First-order kinetics in the splitting bias

A stirred single-wafer chamber holds silane at uniform concentration c. Gas exchange at rate a pulls c towards the feed value c0, and the wafer consumes silane at rate k c:

dc/dt = a(c0 − c) − k c, with a, k and c0 constant and positive.

The true steady state is c* = a c0/(a + k). A split simulation instead repeats two exact substeps, each of length t: transport, then reaction. Sampled after reaction, its steady value satisfies

c = exp(−k t) [c0 + (c − c0) exp(−a t)],

so

c = c0 (1 − exp(−a t)) exp(−k t) / (1 − exp(−(a + k)t)).

Define the relative error as (split − true)/true. Expanding for small t gives −k t/2 + O(t²).

Pause: which factor relies on first-order kinetics?

It is exp(−k t), the solution of dc/dt = −k c. Drop that assumption and let the surface saturate:

r(c) = k c/(1 + b c/c0), with b ≥ 0 dimensionless.

Now c* is the root of a(c0 − c) = r(c).

Predict: will saturation enlarge or shrink the bias?

Step 1. In the repeating cycle, transport raises c from c₋ to c₊, and reaction returns it to c₋. Let Δ = c₊ − c₋ and m = (c₊ + c₋)/2. Over a substep, the time average of a smooth rate equals its value at m up to O(t²). Hence

Δ/t = a(c0 − m) + O(t²) = r(m) + O(t²).

Step 2. What does this say about m? The two rates balance there up to O(t²). Since a(c0 − c) − r(c) has a strictly negative slope, m = c* + O(t²).

Step 3. The sample is taken at the bottom of the cycle, half a swing below m:

c₋ = m − Δ/2 = c* − r(c*) t/2 + O(t²).

Dividing by c* gives

relative error = −(k t/2)/(1 + b c*/c0) + O(t²).

Step 4. Which c* is needed for the first correction in b? The value at b = 0 suffices, because b already multiplies it. To first order in t and in b,

relative error ≈ −(k t/2) [1 − b a/(a + k)].

The correction is therefore +(k t/2) b a/(a + k). It opposes the original negative bias, so saturation shrinks it.

Now put in numbers. For a model silane chamber, assume a = 2 s⁻¹, k = 1 s⁻¹, b = 0.2 and a substep t = 0.1 s.

- First-order kinetics, leading bias: −5 %
- First correction from saturation: +0.667 percentage points
- Corrected leading bias: −4.33 %

Check this without expanding in t or b. Integrating the saturating reaction substep gives

ln(c₋/c₊) + b(c₋ − c₊)/c0 = −k t,

while transport gives c₊ = c0 + (c₋ − c0) exp(−a t). Solving the pair and comparing with the saturating steady state gives a bias of −4.47 %. The closed formula for first-order kinetics gives −5.07 % at the same a, k and t. The full shift is thus +0.603 percentage points, against the first-order estimate of +0.667.

The saturation parameter b runs from 0 to 1 in the plot of the relative error, with a = 2 s⁻¹, k = 1 s⁻¹ and t = 0.1 s held fixed. The full solution shows the negative bias shrinking steadily as b grows. The estimate linear in b increasingly overstates this shrinkage, while the one expanded only in t stays close to the full solution.

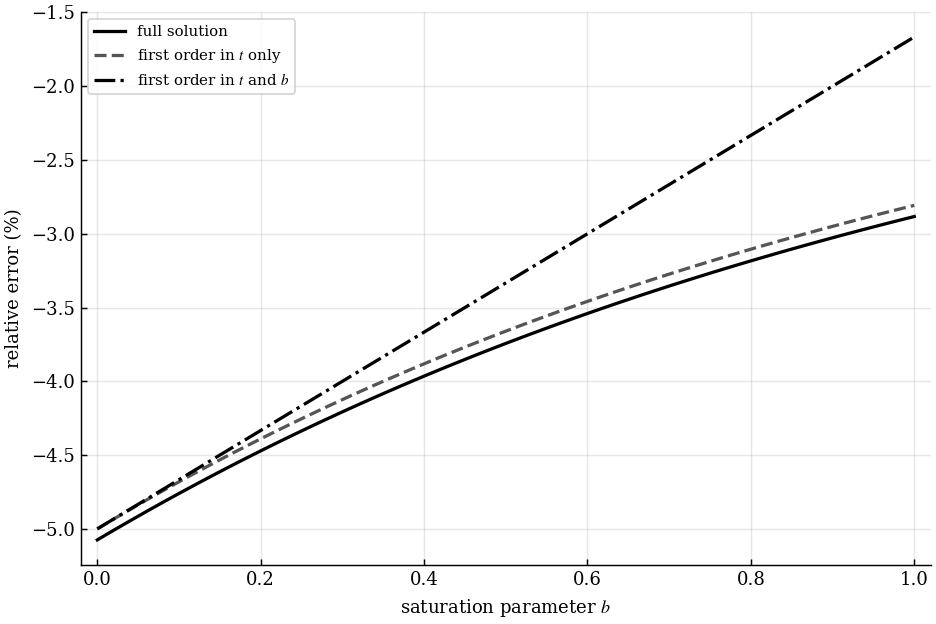

